\section{Impact widths and shifts for power-law potentials}

This appendix derives the width and the shift of a spectral line whose frequency is displaced by $C_p/r^p$ when a perturber is at distance $r$. The correlation function of the radiator is first reduced to an integral over the path of a single perturber. That integral is then split into a term linear in time, which gives a Lorentzian profile, and a remainder, whose effect on the profile is bounded.

\subsection{Premises and conventions}

A radiating atom with unperturbed transition frequency $\omega_0$ is placed at the origin, in a gas of structureless perturbers of number density $n$. All frequencies are angular frequencies unless they are divided by $2\pi$. The half width at half maximum (HWHM) is written $\gamma$, the full width at half maximum (FWHM) is $w=2\gamma$, and the shift $d$ is positive toward higher frequency. The premises are the following.

\begin{enumerate}
\item[(P1)] The radiator has a lower level 1 and an upper level 2, each with a single isotropic interaction potential, $V_1(r)$ and $V_2(r)$. A collision is adiabatic: it displaces the levels, but it causes no transition and leaves the transition dipole unchanged.

\item[(P2)] One perturber at distance $r$ changes the transition frequency by
\begin{equation}
\Delta\omega(r)=\frac{V_2(r)-V_1(r)}{\hbar}=\frac{C_p}{r^p},\qquad p>3,
\label{eq:law}
\end{equation}
at every $r>0$, and the contributions of different perturbers add. The real, nonzero constant $C_p$ has the dimension length$^p$/time. Its sign is written $s=C_p/|C_p|$.

\item[(P3)] Relative to the radiator, each perturber moves classically on a straight line with constant velocity.

\item[(P4)] The initial positions of the perturbers are independent and uniformly distributed. Their relative velocities are isotropic, independent of the positions and independent of one another. Either all have the same speed, or the speeds follow a Maxwell distribution.

\item[(P5)] The profile is the normalized Fourier transform of the autocorrelation function of the oscillating dipole, with the collisional phase as the sole perturbation. Radiative damping and the Doppler effect are not part of the model.
\end{enumerate}

For temperature $T$ and reduced mass $\mu$ of the radiator and one perturber, the Maxwell distribution of relative speeds is
\begin{equation}
f(v)=\frac{4}{\sqrt{\pi}}\,\frac{v^2}{u^3}\,e^{-v^2/u^2},\qquad
u=\sqrt{\frac{2k_BT}{\mu}} .
\label{eq:maxwell}
\end{equation}
Angular brackets denote the average over speed. The substitution $x=v^2/u^2$ turns a moment of Eq.~\eqref{eq:maxwell} into Euler's integral for the gamma function, so that $\langle v^k\rangle=(2/\sqrt{\pi})\,u^k\,\Gamma[(k+3)/2]$ for $k>-3$. The case $k=1$ gives the mean speed $\bar v=2u/\sqrt{\pi}=\sqrt{8k_BT/\pi\mu}$. Eliminating $u$ in favor of $\bar v$ gives
\begin{equation}
\langle v^k\rangle=M_k\,\bar v^{\,k},\qquad
M_k=\left(\frac{\pi}{4}\right)^{(k-1)/2}\Gamma\!\left(\frac{k+3}{2}\right).
\label{eq:moments}
\end{equation}
For a gas with a single speed, $\bar v$ is that speed and every $M_k$ is replaced by 1.

\subsection{Reduction to a single perturber}

By (P1) the dipole keeps its amplitude, and its phase advances at the instantaneous transition frequency. By (P2) that frequency is $\omega_0+\sum_j\Delta\omega(r_j(t))$, where $j$ labels the perturbers. Over an interval $\tau$ the dipole therefore acquires the factor $e^{-i\omega_0\tau}\prod_j e^{-i\phi_j}$, with
\begin{equation}
\phi_j=\int_0^\tau\Delta\omega(r_j(t))\,dt .
\label{eq:phij}
\end{equation}
Let $\Phi(\tau)$ be the average of $\prod_j e^{-i\phi_j}$ over all initial positions and velocities. A uniform gas in free flight is stationary, so $\Phi(-\tau)=\Phi(\tau)^*$. The Fourier transform required by (P5) can then be written as an integral over positive times:
\begin{equation}
I(\omega)=\frac{1}{\pi}\,\mathrm{Re}\int_0^\infty e^{i(\omega-\omega_0)\tau}\,\Phi(\tau)\,d\tau .
\label{eq:profile}
\end{equation}
Because $\Phi(0)=1$, this profile has unit area.

Take $N$ perturbers that start in a large sphere of volume $\Omega$ centered on the radiator. By (P4) the phases $\phi_j$ are independent and identically distributed, so the average of the product is the $N$th power of the average of one factor:
\begin{equation}
\Phi(\tau)=\left[1-\frac{1}{\Omega}\left\langle\int_\Omega d^3r\,\bigl(1-e^{-i\phi}\bigr)\right\rangle\right]^N .
\label{eq:product}
\end{equation}
Here $\phi$ is the phase of Eq.~\eqref{eq:phij} for a perturber that starts at $\mathbf r$. The modulus of the integrand is at most the smaller of 2 and $|\phi|$. At large $r$ the phase falls off as $C_p\tau/r^p$, so the integral converges as $\Omega\to\infty$ because $p>3$. Taking this limit at fixed $n=N/\Omega$, and using $(1-x/N)^N\to e^{-x}$, gives
\begin{equation}
\Phi(\tau)=e^{-ng(\tau)},\qquad
g(\tau)=\left\langle 2\pi\int_0^\infty b\,db\int_{-\infty}^{\infty}dz\,\bigl(1-e^{-i\phi}\bigr)\right\rangle .
\label{eq:g}
\end{equation}
The volume integral has been written in cylindrical coordinates with the axis along the velocity of the perturber: $b$ is the impact parameter, and $z$ is the initial position along the path, measured from the point of closest approach. By (P3), $r(t)^2=b^2+(z+vt)^2$. With $z'=z+vt$ as the variable of integration, the phase becomes
\begin{equation}
\phi(b,z,\tau)=\frac{C_p}{v}\int_z^{z+v\tau}\frac{dz'}{(b^2+z'^2)^{p/2}} .
\label{eq:phi}
\end{equation}
Equations~\eqref{eq:g} and \eqref{eq:phi} hold at any density within the premises, and the function $g$ does not depend on $n$.

\subsection{Phase of a completed collision}

Extending the integral in Eq.~\eqref{eq:phi} over the whole path defines the phase $\eta$ of a completed collision. Put $z'=b\tan\theta$, so that $dz'=b\,d\theta/\cos^2\theta$ and $b^2+z'^2=b^2/\cos^2\theta$. Then
\begin{equation}
\eta(b,v)=\frac{C_p}{v}\int_{-\infty}^{\infty}\frac{dz'}{(b^2+z'^2)^{p/2}}
=\frac{C_p}{v\,b^{p-1}}\int_{-\pi/2}^{\pi/2}\cos^{p-2}\theta\,d\theta .
\label{eq:etaint}
\end{equation}
The angular integral is Euler's beta function with arguments $1/2$ and $(p-1)/2$. Expressing it through gamma functions, with $\Gamma(1/2)=\sqrt{\pi}$, gives
\begin{equation}
\eta(b,v)=\frac{a_pC_p}{v\,b^{p-1}},\qquad
a_p=\sqrt{\pi}\;\frac{\Gamma[(p-1)/2]}{\Gamma(p/2)} .
\label{eq:eta}
\end{equation}
In particular, $a_4=\pi/2$ and $a_6=3\pi/8$.

The Weisskopf radius $b_W$ is defined here as the impact parameter at which $|\eta|=1$. In terms of it,
\begin{equation}
b_W(v)=\left(\frac{a_p|C_p|}{v}\right)^{1/(p-1)},\qquad
\eta=s\left(\frac{b_W}{b}\right)^{p-1}.
\label{eq:bw}
\end{equation}
The coupling strength and the speed thus enter the phase of a completed collision through a single length.

\subsection{The complex cross section}

Define the complex cross section
\begin{equation}
\sigma(v)=2\pi\int_0^\infty\bigl(1-e^{-i\eta}\bigr)\,b\,db=\sigma_r+i\sigma_i .
\label{eq:sigmadef}
\end{equation}
Its real part $\sigma_r$ is the integral of $1-\cos\eta$ over the plane of impact parameters, and its imaginary part $\sigma_i$ is the integral of $\sin\eta$. At large $b$ the integrand $b\sin\eta$ behaves as $b^{2-p}$, so the condition $p>3$ is necessary for $\sigma_i$ to be finite.

Introduce the exponent
\begin{equation}
\nu=\frac{2}{p-1},\qquad 0<\nu<1,
\label{eq:nu}
\end{equation}
whose range follows from $p>3$, and take $x=|\eta|$ as the variable of integration. Equation~\eqref{eq:bw} gives $b^2=b_W^2x^{-\nu}$, and hence $2b\,db=-\nu b_W^2x^{-1-\nu}dx$. As $b$ runs from zero to infinity, $x$ runs from infinity to zero. Reversing the limits removes the minus sign:
\begin{equation}
\sigma=\pi b_W^2\,J(is),\qquad
J(\lambda)=\nu\int_0^\infty\bigl(1-e^{-\lambda x}\bigr)\,x^{-1-\nu}\,dx .
\label{eq:J}
\end{equation}

To evaluate $J$, first let $\mathrm{Re}\,\lambda>0$ and integrate by parts, using $\nu x^{-1-\nu}=-d(x^{-\nu})/dx$. The boundary term $(1-e^{-\lambda x})x^{-\nu}$ vanishes as $x^{1-\nu}$ at the origin and as $x^{-\nu}$ at infinity. What remains is Euler's integral:
\begin{equation}
J(\lambda)=\lambda\int_0^\infty e^{-\lambda x}x^{-\nu}\,dx=\Gamma(1-\nu)\,\lambda^{\nu},
\label{eq:Jresult}
\end{equation}
with the principal branch of the power. For $\mathrm{Re}\,\lambda\ge0$ one has $|1-e^{-\lambda x}|\le\min(2,|\lambda|x)$, and this bound multiplied by $x^{-1-\nu}$ is integrable. By dominated convergence, $J$ is therefore continuous up to the imaginary axis, and Eq.~\eqref{eq:Jresult} also holds at $\lambda=is=e^{is\pi/2}$. Since $\pi\nu/2=\pi/(p-1)$, the result is
\begin{equation}
\sigma(v)=\pi b_W^2\,\Gamma\!\left(\frac{p-3}{p-1}\right)\exp\!\left(\frac{is\pi}{p-1}\right).
\label{eq:sigma}
\end{equation}
The angle $\pi/(p-1)$ lies between 0 and $\pi/2$. Hence $\sigma_r$ is positive and $\sigma_i$ has the sign of $C_p$. The speed enters the modulus of $\sigma$ through $b_W$ and is absent from its argument.

\subsection{Separation of the term linear in time}

A perturber passes its point of closest approach during the interval from 0 to $\tau$ if $-v\tau<z<0$. Define a comparison phase $\phi_0$ that equals $\eta$ for these perturbers and zero for all others; it assigns the whole phase of a collision to the instant of closest approach. The range of $z$ in which $\phi_0=\eta$ has length $v\tau$, so
\begin{equation}
\int_{-\infty}^{\infty}\bigl(1-e^{-i\phi_0}\bigr)\,dz=v\tau\,\bigl(1-e^{-i\eta}\bigr).
\label{eq:phi0}
\end{equation}
Adding and subtracting this expression in Eq.~\eqref{eq:g}, and using Eq.~\eqref{eq:sigmadef}, gives
\begin{equation}
g(\tau)=\langle v\sigma\rangle\,\tau+\rho(\tau),
\label{eq:split}
\end{equation}
where the remainder is
\begin{equation}
\rho(\tau)=\left\langle2\pi\int_0^\infty D\,b\,db\right\rangle,\qquad
D=\int_{-\infty}^{\infty}\bigl(e^{-i\phi_0}-e^{-i\phi}\bigr)\,dz .
\label{eq:rho}
\end{equation}
The impact approximation consists in dropping $\rho$. To find the condition under which this is justified, we bound $\rho$ from above.

Let $\chi(z)$ be the magnitude of the phase accumulated on the part of the path beyond the distance $|z|$ from closest approach:
\begin{equation}
\chi(z)=\frac{|C_p|}{v}\int_{|z|}^{\infty}\frac{dz'}{(b^2+z'^2)^{p/2}} .
\label{eq:chi}
\end{equation}
There are three cases. For $z>0$ the perturber is receding, $\phi_0=0$ and $|\phi|=\chi(z)-\chi(z+v\tau)$. For $z<-v\tau$ it is still approaching at time $\tau$, $\phi_0=0$ and $|\phi|=\chi(z+v\tau)-\chi(z)$. In the intermediate range $\phi$ falls short of $\eta$ by the two omitted ends of the path, so that $|\eta-\phi|=\chi(z)+\chi(z+v\tau)$. In all three cases
\begin{equation}
|\phi-\phi_0|\le\chi(z)+\chi(z+v\tau).
\label{eq:ends}
\end{equation}

In Eq.~\eqref{eq:chi} put $z'=|z|+y$ with $y\ge0$. Then $b^2+z'^2\ge r^2+y^2$, where $r^2=b^2+z^2$. The integral is therefore at most half of the integral in Eq.~\eqref{eq:etaint} taken at impact parameter $r$, that is, $\chi\le\frac12(b_W/r)^{p-1}$. It follows that
\begin{equation}
\min(2,\chi)\le H(r)\equiv2\min\!\left[1,\left(\frac{r_0}{r}\right)^{p-1}\right],\qquad
r_0=4^{-1/(p-1)}\,b_W .
\label{eq:H}
\end{equation}
Two phase factors differ in modulus by at most 2, and by at most the difference of their phases. With Eq.~\eqref{eq:ends}, the modulus of the integrand of $D$ is thus at most $\min[2,\chi(z)]+\min[2,\chi(z+v\tau)]$. The two terms have the same integral over $z$, because one is a translate of the other. Consequently
\begin{equation}
|D|\le2\int_{-\infty}^{\infty}H\bigl(\sqrt{b^2+z^2}\,\bigr)\,dz
\le2\int_{-\infty}^{\infty}H(|z|)\,dz=8\,\frac{p-1}{p-2}\,r_0 .
\label{eq:D1}
\end{equation}
The second inequality holds because $H$ does not increase with $r$.

A second bound on $D$ decreases with the impact parameter. Integrating Eq.~\eqref{eq:phi} over $z$ and exchanging the order of integration counts each $z'$ over a range of length $v\tau$, so the integral of $|\phi|$ is $v\tau|\eta|$. The integral of $|\phi_0|$ has the same value. Since the modulus of the integrand of $D$ is at most $|\phi|+|\phi_0|$,
\begin{equation}
|D|\le2v\tau|\eta|=\frac{2a_p|C_p|\tau}{b^{p-1}} .
\label{eq:D2}
\end{equation}

Use Eq.~\eqref{eq:D1} for $b<R$ and Eq.~\eqref{eq:D2} for $b>R$, where $R$ is an arbitrary radius. With $\ell=\langle r_0\rangle$, which is finite by Eq.~\eqref{eq:moments}, the integration in Eq.~\eqref{eq:rho} gives
\begin{equation}
|\rho|\le8\pi\,\frac{p-1}{p-2}\,\ell R^2+\frac{4\pi a_p|C_p|\tau}{(p-3)\,R^{p-3}} .
\label{eq:rhoR}
\end{equation}
The choice $R=(|C_p|\tau/\ell)^{1/(p-1)}$ makes both terms proportional to the same power of $\tau$:
\begin{equation}
|\rho(\tau)|\le A\tau^{\nu},\qquad
A=4\pi\left[\frac{2(p-1)}{p-2}+\frac{a_p}{p-3}\right]\ell^{1-\nu}|C_p|^{\nu}.
\label{eq:rhoA}
\end{equation}
Because $\nu<1$, the ratio $g(\tau)/\tau$ tends to $\langle v\sigma\rangle$ at long times for every $p>3$.

For $p>4$ there is also a bound independent of time. Inserting the first inequality of Eq.~\eqref{eq:D1} into Eq.~\eqref{eq:rho} gives twice the integral of $H$ over all space. The sphere $r<r_0$ contributes $8\pi r_0^3/3$ to that integral, and the exterior contributes $8\pi r_0^3/(p-4)$. Adding these, doubling the sum and substituting $r_0$ from Eq.~\eqref{eq:H} yields
\begin{equation}
|\rho(\tau)|\le B_p\langle b_W^3\rangle,\qquad
B_p=\frac{16\pi}{3}\,\frac{p-1}{p-4}\,4^{-3/(p-1)}\qquad(p>4).
\label{eq:rhoB}
\end{equation}

\subsection{The Lorentzian limit}

Define the real quantities $\gamma$ and $d$ by
\begin{equation}
\gamma+id=n\langle v\sigma\rangle .
\label{eq:gd}
\end{equation}
Equations~\eqref{eq:g} and \eqref{eq:split} then read $\Phi=e^{-(\gamma+id)\tau}e^{-n\rho}$. Without the last factor, the integral in Eq.~\eqref{eq:profile} is elementary, and it converges because $\sigma_r>0$ implies $\gamma>0$:
\begin{equation}
I_L(\omega)=\frac{1}{\pi}\,\mathrm{Re}\,\frac{1}{\gamma-i(\omega-\omega_0-d)}
=\frac{1}{\pi}\,\frac{\gamma}{(\omega-\omega_0-d)^2+\gamma^2}.
\label{eq:lorentz}
\end{equation}
This is a Lorentzian with its peak at $\omega_0+d$, peak height $1/\pi\gamma$ and HWHM $\gamma$, which identifies the quantities in Eq.~\eqref{eq:gd} as the impact width and shift.

Let $E$ be the largest value of $|I(\omega)-I_L(\omega)|$ over all frequencies, divided by this peak height. Subtract the two Fourier integrals and use $|e^{-n\rho}-1|\le e^{n|\rho|}-1$. With $x=\gamma\tau$ and Eq.~\eqref{eq:rhoA},
\begin{equation}
E\le\gamma\int_0^\infty e^{-\gamma\tau}\bigl(e^{n|\rho|}-1\bigr)\,d\tau
\le\int_0^\infty e^{-x}\bigl(e^{\delta x^{\nu}}-1\bigr)\,dx,\qquad
\delta=\frac{nA}{\gamma^{\nu}} .
\label{eq:E}
\end{equation}
For $\delta\le1$ the last integrand is at most $\exp(-x+x^\nu)$, which is integrable because $\nu<1$. By dominated convergence, $E$ tends to zero with $\delta$.

To interpret $\delta$, write $\bar b=b_W(\bar v)$. Up to numerical factors fixed by $p$ and by the form of the speed distribution, $\ell$ is $\bar b$, $|C_p|$ is $\bar v\,\bar b^{\,p-1}$, and $\gamma$ is $n\bar v\,\bar b^{\,2}$. Since $(p-1)\nu=2$, the constant $A$ is proportional to $\bar v^{\,\nu}\bar b^{\,3-\nu}$, and $\delta$ is proportional to $(n\bar b^{\,3})^{1-\nu}$. The profile therefore approaches the Lorentzian, uniformly on the scale of its peak height, in the limit
\begin{equation}
n\bar b^{\,3}\to0,\qquad\text{or equivalently}\qquad \gamma\,\bar b/\bar v\to0 .
\label{eq:impact}
\end{equation}
The first form requires a small mean number of perturbers within a Weisskopf radius. The second requires the collision time $\bar b/\bar v$ to be short compared with the decay time $1/\gamma$ of the correlation function.

For $p>4$, inserting Eq.~\eqref{eq:rhoB} into the first inequality of Eq.~\eqref{eq:E} gives a bound in closed form. Because $b_W^3$ varies as $v^{-3/(p-1)}$, its average follows from Eq.~\eqref{eq:moments}:
\begin{equation}
E\le e^{\varepsilon}-1,\qquad
\varepsilon=B_p\,M_{-3/(p-1)}\,n\bar b^{\,3}.
\label{eq:eps}
\end{equation}

\subsection{Width, shift and their scaling}

By Eq.~\eqref{eq:bw}, $vb_W^2=(a_p|C_p|)^{\nu}v^{1-\nu}$, with $1-\nu=(p-3)/(p-1)$. Inserting Eq.~\eqref{eq:sigma} into Eq.~\eqref{eq:gd} and taking the real part gives the full width
\begin{equation}
w=2\gamma=K_p\,n\,|C_p|^{2/(p-1)}\,\bigl\langle v^{(p-3)/(p-1)}\bigr\rangle ,
\label{eq:width}
\end{equation}
with the numerical coefficient
\begin{equation}
K_p=2\pi\,a_p^{2/(p-1)}\,\Gamma\!\left(\frac{p-3}{p-1}\right)\cos\frac{\pi}{p-1}.
\label{eq:K}
\end{equation}
The imaginary part differs from the real part by the replacement of the cosine with $s$ times the sine. The speed average is common to both and cancels in the ratio:
\begin{equation}
\frac{d}{\gamma}=s\,\tan\frac{\pi}{p-1}.
\label{eq:ratio}
\end{equation}
Equations~\eqref{eq:width}--\eqref{eq:ratio} are the impact width and shift under premises (P1)--(P5), and they describe the profile in the limit of Eq.~\eqref{eq:impact}. Both are linear in the density. Their ratio is independent of the density, the temperature and the magnitude of $C_p$, and the line moves to lower frequency when $C_p<0$.

For $p=6$, $\nu=2/5$ and $K_6=2\pi(3\pi/8)^{2/5}\,\Gamma(3/5)\cos(\pi/5)$, so that
\begin{equation}
w=8.08\;n\,|C_6|^{2/5}\langle v^{3/5}\rangle,\qquad
d=2.94\;s\,n\,|C_6|^{2/5}\langle v^{3/5}\rangle,
\label{eq:p6}
\end{equation}
and $|d|/\gamma=\tan(\pi/5)=0.727$. For $p=4$, $\nu=2/3$ and $K_4=\pi(\pi/2)^{2/3}\,\Gamma(1/3)$, so that
\begin{equation}
w=11.4\;n\,|C_4|^{2/3}\langle v^{1/3}\rangle,\qquad
d=9.85\;s\,n\,|C_4|^{2/3}\langle v^{1/3}\rangle,
\label{eq:p4}
\end{equation}
and $|d|/\gamma=\tan(\pi/3)=\sqrt3$. These coefficients refer to $w$, $d$ and $C_p/r^p$ all expressed as angular frequencies.

For a single speed the brackets can be removed. For the Maxwell distribution, Eq.~\eqref{eq:moments} gives $\langle v^{1-\nu}\rangle=M_{1-\nu}\,\bar v^{\,1-\nu}$, with $M_{3/5}=0.9775$ for $p=6$ and $M_{1/3}=0.9784$ for $p=4$. The mean speed varies as $T^{1/2}$, and the ideal-gas law gives $n=P/k_BT$ at pressure $P$. Hence
\begin{equation}
w,\ |d|\ \propto\ n\,T^{(p-3)/[2(p-1)]}\ \propto\ P\,T^{-(p+1)/[2(p-1)]} .
\label{eq:T}
\end{equation}
At fixed density the temperature exponent is $3/10$ for $p=6$ and $1/6$ for $p=4$. At fixed pressure it is $-7/10$ and $-5/6$, respectively.

\subsection{Numerical illustration: a model of the Rb D$_2$ line in N$_2$}

Consider the rubidium D$_2$ line in nitrogen at a pressure of 10 kPa and temperatures from 300 to 500 K. In keeping with (P1)--(P3), the model gives all sublevels of each atomic level the same potential and treats N$_2$ as a structureless particle. We take $p=6$ and assume the round value
\begin{equation}
\hbar C_6=-400\;E_h a_0^6 ,
\label{eq:C6}
\end{equation}
where $E_h$ is the hartree and $a_0$ the Bohr radius. This coefficient is an assumed parameter, so the widths and shifts below are those of the model and not measured properties of Rb in N$_2$. The masses are taken as 85 amu for Rb and 28 amu for N$_2$, which gives $\mu=21.1$ amu.

At 300 K the mean relative speed is $\bar v=549$ m/s, and Eq.~\eqref{eq:bw} gives $\bar b=0.951$ nm. The volume per perturber is $1/n=414$ nm$^3$, so that $n\bar b^{\,3}=0.00208$. Equation~\eqref{eq:p6}, with $\langle v^{3/5}\rangle=M_{3/5}\bar v^{\,3/5}$ and $s=-1$, gives the width and the shift. The bound on the departure from a Lorentzian follows from Eq.~\eqref{eq:eps} with $B_6=18.2$ and $M_{-3/5}=1.11$. The results at three temperatures, all at the same pressure, are as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\bar v$ (m/s) & $\bar b$ (nm) & $w/2\pi$ (GHz) & $d/2\pi$ (GHz) & $e^{\varepsilon}-1$ (\%)\\
\hline
300 & 549 & 0.951 & 1.413 & $-0.513$ & 4.3\\
400 & 634 & 0.924 & 1.155 & $-0.420$ & 2.9\\
500 & 709 & 0.904 & 0.988 & $-0.359$ & 2.2\\
\hline
\end{tabular}
\end{center}

From 300 to 500 K at fixed pressure, the width and the shift are multiplied by 0.699, in accordance with the exponent $-7/10$ of Eq.~\eqref{eq:T}. If the density is instead held at its value at 300 K, they are multiplied by 1.17, and $w/2\pi$ reaches 1.65 GHz. The bound in the last column is largest at the lowest temperature, where the collisional profile of the model differs from Eq.~\eqref{eq:lorentz} by at most 4.3\% of the peak height. At every temperature the Lorentzian is displaced toward lower frequency by 0.727 of its half width, or 0.363 of its full width.

The plot below shows the Lorentzian of Eq.~\eqref{eq:lorentz} for this model, with unit area on the scale of $\omega/2\pi$, at the three temperatures of the table and a fixed pressure of 10 kPa. As the gas is heated from 300 to 500 K, the line becomes narrower and taller, and its peak moves back toward the unperturbed frequency, from $-0.513$ to $-0.359$ GHz. Because the width and the shift shrink in the same proportion, each curve passes through $\omega_0$ at 0.655 of its own peak height.

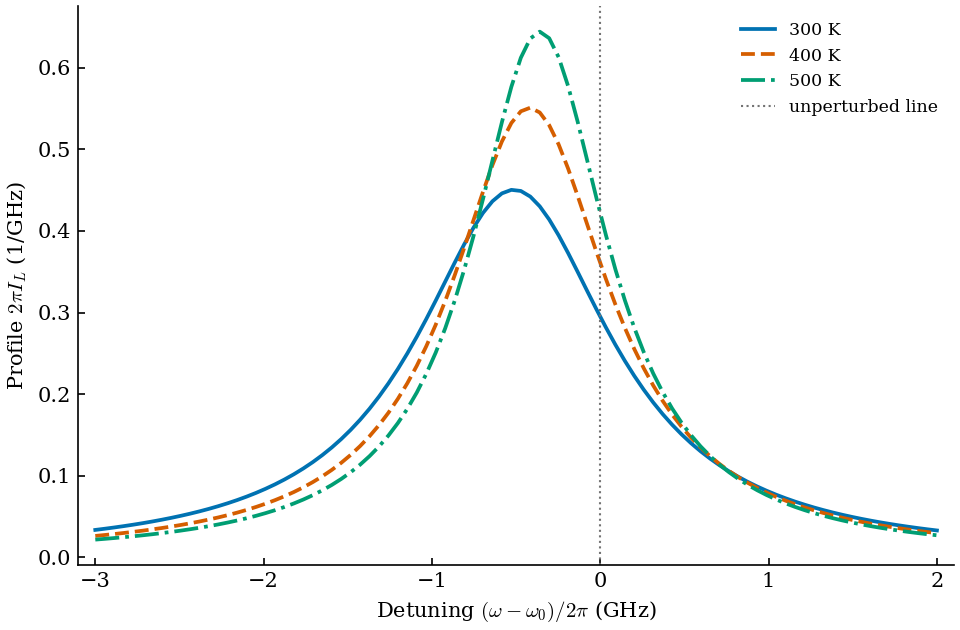

